Dear colleague,

A silicide segment that draws its metal through a thin surface shell of a nanowire obeys $L^2\propto t/R$, so at equal times its length scales as $R^{-1/2}$. Seven problems with their solutions derive this law, its prefactor and its conditions. The last one applies it to a model of NiSi$_2$ growing along a Si nanowire of 15~nm radius.

\section*{Premises and notation}

The coordinate $z$ runs along the wire. A metal source sits at $z=0$, and the silicide fills the core from $z=0$ to a flat front at $z=L(t)$, with $L(0)=0$. The core has radius $R$. The shell that carries the metal lies outside the core, between the radii $R$ and $R+\delta$.

Metal moves in the shell with diffusivity $D_s$. Its concentration $C$ counts atoms per volume of shell and is uniform over the shell's cross-section. The source holds $C=C_0$ at $z=0$, and local equilibrium holds $C=C_f$ at the front. The drop $\Delta C=C_0-C_f$ is positive and constant in time.

The silicide takes up $N$ metal atoms per volume of silicide. The silicon ahead of the front contains no metal, and the silicide keeps the radius and the length of the silicon that it replaces. All metal that reaches the front through the shell enters the core there and spreads over the front without a further concentration drop. No metal evaporates, and until Problem 5 none travels through the silicide core. The parameters $\delta$, $D_s$, $\Delta C$ and $N$ do not depend on $R$.

\section*{Problem 1. How much metal reaches the front?}

The segment has length $L$ at some instant. Take the concentration profile in the shell to be the steady one for this length, which is the quasi-steady premise. Find the number of metal atoms that reach the front per unit time.

\paragraph{Solution.} A steady profile without sources inside the shell satisfies $d^2C/dz^2=0$. With the two end values it is linear,
\begin{equation}
C(z)=C_0-\Delta C\,\frac{z}{L}.
\end{equation}
Fick's first law gives the flux density towards the front,
\begin{equation}
J=-D_s\frac{dC}{dz}=\frac{D_s\,\Delta C}{L}.
\end{equation}
The flux passes through the annular cross-section of the shell,
\begin{equation}
A_s=\int_R^{R+\delta}2\pi r\,dr=\pi\delta\,(2R+\delta).
\end{equation}
The supply is the product of the two:
\begin{equation}
\dot n=A_sJ=\frac{\pi\delta\,(2R+\delta)\,D_s\,\Delta C}{L}.
\label{eq:supply}
\end{equation}
It falls as $1/L$, because the same drop is spread over a longer path.

\section*{Problem 2. How fast does the front move?}

Balance the supply against the metal that the growing silicide takes up, and find $L(t)$.

\paragraph{Solution.} When the front advances by $dL$, a silicide volume $\pi R^2\,dL$ forms and takes up $N\pi R^2\,dL$ metal atoms. Equating this to $\dot n\,dt$ gives
\begin{equation}
N\pi R^2\,\frac{dL}{dt}=\frac{\pi\delta\,(2R+\delta)\,D_s\,\Delta C}{L}.
\label{eq:balance}
\end{equation}
The geometry enters through one ratio, the shell area divided by the core area $A_c=\pi R^2$:
\begin{equation}
g=\frac{A_s}{A_c}=\frac{\delta\,(2R+\delta)}{R^2}.
\label{eq:g}
\end{equation}
Equation~\eqref{eq:balance} becomes $L\,dL=(gD_s\Delta C/N)\,dt$. Integration from $L(0)=0$ yields
\begin{equation}
L^2=\frac{2gD_s\,\Delta C}{N}\,t.
\label{eq:full}
\end{equation}
The growth is parabolic in time for every radius. The radius acts through $g$: the shell area sets the supply, and the core area sets the demand.

\section*{Problem 3. What does a thin shell give?}

Find the limit of \eqref{eq:full} for $\delta\ll R$. Then find the local scaling exponent
\begin{equation}
p=\frac{\partial\ln L}{\partial\ln R}\bigg|_t
\end{equation}
for a shell of finite thickness.

\paragraph{Solution.} Write the area ratio as
\begin{equation}
g=\frac{2\delta}{R}\left(1+\frac{\delta}{2R}\right).
\end{equation}
For $\delta\ll R$ the bracket tends to 1, and \eqref{eq:full} becomes
\begin{equation}
L^2=\frac{4\,\delta\,D_s\,\Delta C}{N R}\,t,\qquad L\propto R^{-1/2}.
\label{eq:thin}
\end{equation}
The factor 4 has two sources. One factor 2 comes from the ratio of circumference to area, $2\pi R/(\pi R^2)=2/R$. The other comes from integrating $L\,dL$.

For finite $\delta$ the length exceeds that of \eqref{eq:thin} by the factor $\sqrt{1+\delta/(2R)}$. The exponent follows from $L\propto g^{1/2}$:
\begin{equation}
p=\frac12\,\frac{d\ln g}{d\ln R}
=\frac12\left(\frac{2R}{2R+\delta}-2\right)
=-\frac{R+\delta}{2R+\delta}.
\label{eq:p}
\end{equation}
Its distance from the thin-shell value is
\begin{equation}
p+\frac12=-\frac{\delta}{2(2R+\delta)}.
\end{equation}
A finite shell therefore makes the dependence on radius steeper than $R^{-1/2}$, and the excess vanishes as $\delta/R\to0$.

\section*{Problem 4. When is the profile quasi-steady?}

The linear profile ignores the metal needed to fill the lengthening shell. Solve the time-dependent diffusion problem for a long shell that starts with $C=C_f$ everywhere, and bound the error of \eqref{eq:full}.

\paragraph{Solution.} Ahead of the front the shell stays at $C_f$, which satisfies the diffusion equation and carries no flux. Behind the front, try a length that grows as $\sqrt t$ and a matching profile:
\begin{equation}
L=2\lambda\sqrt{D_st},\qquad
C=C_0-\Delta C\,\frac{\operatorname{erf}\!\big(z/(2\sqrt{D_st})\big)}{\operatorname{erf}\lambda}.
\label{eq:stefan}
\end{equation}
This profile solves $\partial C/\partial t=D_s\,\partial^2C/\partial z^2$ and takes the values $C_0$ at the source and $C_f$ at the front. The flux density that arrives at the front is
\begin{equation}
-D_s\frac{\partial C}{\partial z}\bigg|_{L}
=\Delta C\,\sqrt{\frac{D_s}{\pi t}}\;\frac{e^{-\lambda^2}}{\operatorname{erf}\lambda}.
\end{equation}
Multiply it by $A_s$ and equate it to the uptake $NA_c\,dL/dt=NA_c\lambda\sqrt{D_s/t}$. The time cancels, and $\lambda$ obeys
\begin{equation}
\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=S,\qquad
S=\frac{g\,\Delta C}{N}.
\label{eq:lambda}
\end{equation}
The left side rises steadily from zero without bound, so there is one positive root for each $S>0$.

To bound the root, insert the definition of the error function:
\begin{equation}
S=2\lambda\int_0^\lambda e^{\lambda^2-u^2}\,du.
\end{equation}
The integrand lies between 1 and $e^{\lambda^2}$, so $2\lambda^2\le S\le2\lambda^2e^{\lambda^2}$. The first inequality gives $\lambda^2\le S/2$. With this in the exponent, the second gives $\lambda^2\ge(S/2)\,e^{-S/2}$.

The quasi-steady law \eqref{eq:full} reads $L_{\rm qs}^2=2SD_st$, which corresponds to $\lambda^2=S/2$. Hence
\begin{equation}
e^{-S/4}\le\frac{L}{L_{\rm qs}}\le1.
\label{eq:bound}
\end{equation}
The quasi-steady law is an upper bound, and it becomes accurate for $S\ll1$. The number $S$ also has a direct meaning. A linear profile stores the excess $A_s\Delta C\,L/2$ in the shell, while the silicide has taken up $NA_cL$, and the ratio of the two is $S/2$.

\section*{Problem 5. What if metal also crosses the silicide core?}

Let the core carry metal with diffusivity $D_c$ under a fixed drop $\Delta C_c$ between source and front. Both profiles are quasi-steady, and shell and core exchange no metal sideways. Find the growth law for a thin shell and a plot that separates the two paths.

\paragraph{Solution.} The two supplies add at the front:
\begin{equation}
NA_c\,\frac{dL}{dt}=\frac{A_sD_s\,\Delta C+A_cD_c\,\Delta C_c}{L}.
\end{equation}
Division by $A_c$ and integration, with $g=2\delta/R$ for the thin shell, give
\begin{equation}
\frac{L^2}{t}=\frac{4\delta D_s\,\Delta C}{N}\,\frac1R+\frac{2D_c\,\Delta C_c}{N}.
\label{eq:two}
\end{equation}
Plot $L^2/t$ against $1/R$ for wires annealed at the same temperature. The slope measures the shell path, and the intercept measures the core path. The slope contains $\delta$, $D_s$, $\Delta C$ and $N$ in one combination, so your lengths determine $\delta D_s\Delta C/N$ and not its separate factors.

The two terms are equal at the radius
\begin{equation}
R^*=\frac{2\delta D_s\,\Delta C}{D_c\,\Delta C_c}.
\end{equation}
Since $L^2\propto1/R+1/R^*$ at fixed time, the exponent is
\begin{equation}
p=-\frac{1}{2\,(1+R/R^*)}.
\end{equation}
It tends to $-1/2$ for $R\ll R^*$ and to zero for $R\gg R^*$. In this model the scaling $R^{-1/2}$ marks wires that are thin compared with $R^*$.

\section*{Problem 6. What if the front reacts slowly?}

Return to shell transport alone. Replace local equilibrium at the front by a reaction that takes up $k\,(C_i-C_f)$ atoms per unit time and front area. Here $C_i$ is the actual shell concentration at the front, and $k$ is a velocity that does not depend on $R$. Keep the quasi-steady premise, and let $\Delta C=C_0-C_f$ as before. Find $L(t)$ and the exponent $p$.

\paragraph{Solution.} Supply, reaction and uptake are equal. Per unit core area this reads
\begin{equation}
\frac{gD_s\,(C_0-C_i)}{L}=k\,(C_i-C_f)=N\frac{dL}{dt}.
\end{equation}
Solve for the two partial drops and add them, which removes $C_i$:
\begin{equation}
\Delta C=N\,\frac{dL}{dt}\left(\frac{L}{gD_s}+\frac1k\right).
\label{eq:series}
\end{equation}
Integration from $L(0)=0$ gives
\begin{equation}
L^2+2\ell L=Bt,\qquad \ell=\frac{gD_s}{k},\qquad B=\frac{2gD_s\,\Delta C}{N},
\end{equation}
with the positive root
\begin{equation}
L=\sqrt{\ell^2+Bt}-\ell.
\label{eq:react}
\end{equation}
For $L\ll\ell$ the growth is linear, $L=k\,\Delta C\,t/N$, and the radius drops out. For $L\gg\ell$ the law \eqref{eq:full} returns.

For the exponent, differentiate $L^2+2\ell L=Bt$ with respect to $\ln R$ at fixed $t$. Both $\ell$ and $B$ are proportional to $g$, so each has the logarithmic derivative $-m$ with $m=2(R+\delta)/(2R+\delta)$:
\begin{equation}
2L^2p+2\ell Lp-2m\ell L=-m\,(L^2+2\ell L).
\end{equation}
The terms $2m\ell L$ cancel, which leaves
\begin{equation}
p=-\frac{R+\delta}{2R+\delta}\;\frac{L}{L+\ell}.
\label{eq:preact}
\end{equation}
For a thin shell the exponent is $-1/4$ when $L=\ell$, and it approaches $-1/2$ as the segment outgrows $\ell$. A short segment thus shows a weaker dependence on radius than a long one, although the same shell feeds both.

\section*{Problem 7. NiSi$_2$ along a Si nanowire}

A Si nanowire has a core radius of 15~nm and is annealed for 60~s with a nickel source at one end. Find the length of the NiSi$_2$ segment, and compare it with that in a wire of 60~nm radius.

The model uses these assumed parameters:
\begin{itemize}
\item shell thickness $\delta=$ 0.5~nm,
\item shell diffusivity $D_s=$ 100000~nm$^2$/s,
\item concentration drop $\Delta C=$ 1~nm$^{-3}$,
\item silicon atom density $n_{\rm Si}=$ 50~nm$^{-3}$,
\item reaction velocity $k=$ 1000~nm/s, for the comparison with Problem 6.
\end{itemize}
The lengths below are therefore those of the model. The core path of Problem 5 is set to zero.

\paragraph{Solution.} NiSi$_2$ holds one nickel atom for every two silicon atoms. By premise the silicide fills the volume of the silicon that it consumes, so
\begin{equation}
N=\frac{n_{\rm Si}}{2},
\end{equation}
which is 25~nm$^{-3}$.

First check the two conditions. The ratio $\delta/R$ is 0.0333, and the finite shell lengthens the segment by the factor 1.008. The storage number of \eqref{eq:lambda} is $S=$ 0.00271. By \eqref{eq:bound} the quasi-steady law overstates the length by a fraction of at most 6.8 × 10⁻⁴ of the true value.

The thin-shell law \eqref{eq:thin} then gives
\begin{equation}
L=\sqrt{\frac{4\,\delta\,D_s\,\Delta C\,t}{N R}},
\end{equation}
which is 179~nm for the wire of 15~nm radius. The root of \eqref{eq:lambda}, which includes both the finite shell and the storage, gives 180~nm.

With the front reaction, the length $\ell$ is 6.78~nm in this wire. The segment has outgrown it, and \eqref{eq:preact} gives the local exponent −0.489.

The next table compares the two wires at the same annealing time. Its last row is the exponent that the two lengths $L_1$ and $L_2$ at the radii $R_1$ and $R_2$ imply, $\ln(L_2/L_1)/\ln(R_2/R_1)$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & thin shell \eqref{eq:thin} & finite shell \eqref{eq:full} & with reaction \eqref{eq:react}\\
\hline
$L$ (nm) at $R=$ 15~nm & 179 & 180 & 174\\
$L$ (nm) at $R=$ 60~nm & 89.4 & 89.6 & 88.0\\
exponent & −0.500 & −0.504 & −0.491\\
\hline
\end{tabular}
\end{center}

The wider wire has four times the radius and, by the thin-shell law, half the silicide length. The finite shell makes the exponent more negative than $-1/2$. In this model the front reaction outweighs that shift and leaves the exponent less negative than $-1/2$.

For your wires the test of surface feeding is thus a straight line of $L^2/t$ against $1/R$ through the origin, taken on segments much longer than $\ell$. Under the premises above, its slope is $4\delta D_s\Delta C/N$.

The longest anneal stays close to the straight thin-shell line, while shorter anneals fall further below it and bend, most visibly for thin wires. The plot shows $L^2/t$ against $1/R$ from \eqref{eq:thin} and, for three annealing times, from \eqref{eq:react} with the finite shell. Held fixed are $\delta=$ 0.5~nm, $D_s=$ 100000~nm$^2$/s, $\Delta C=$ 1~nm$^{-3}$, $N=$ 25~nm$^{-3}$ and, for the curves with reaction, $k=$ 1000~nm/s.

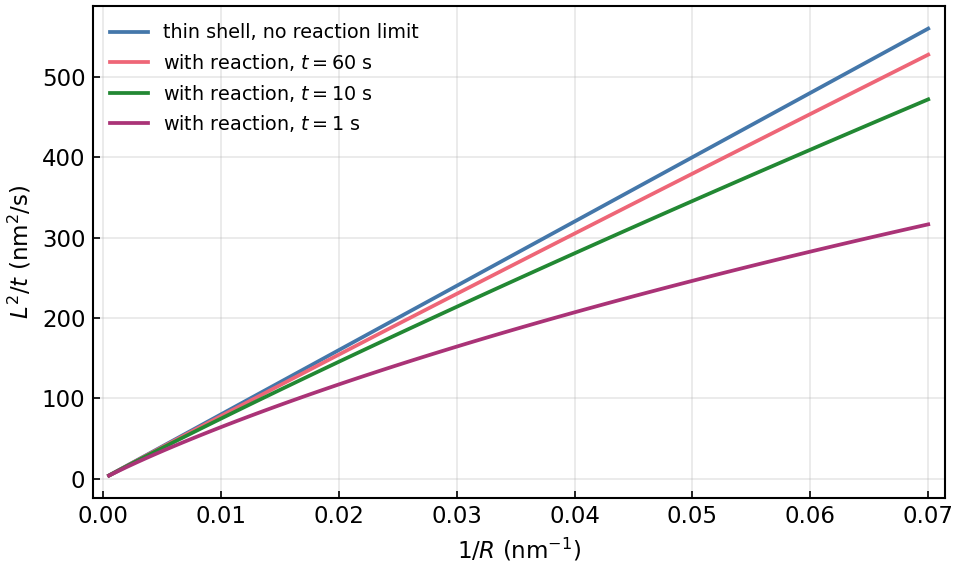

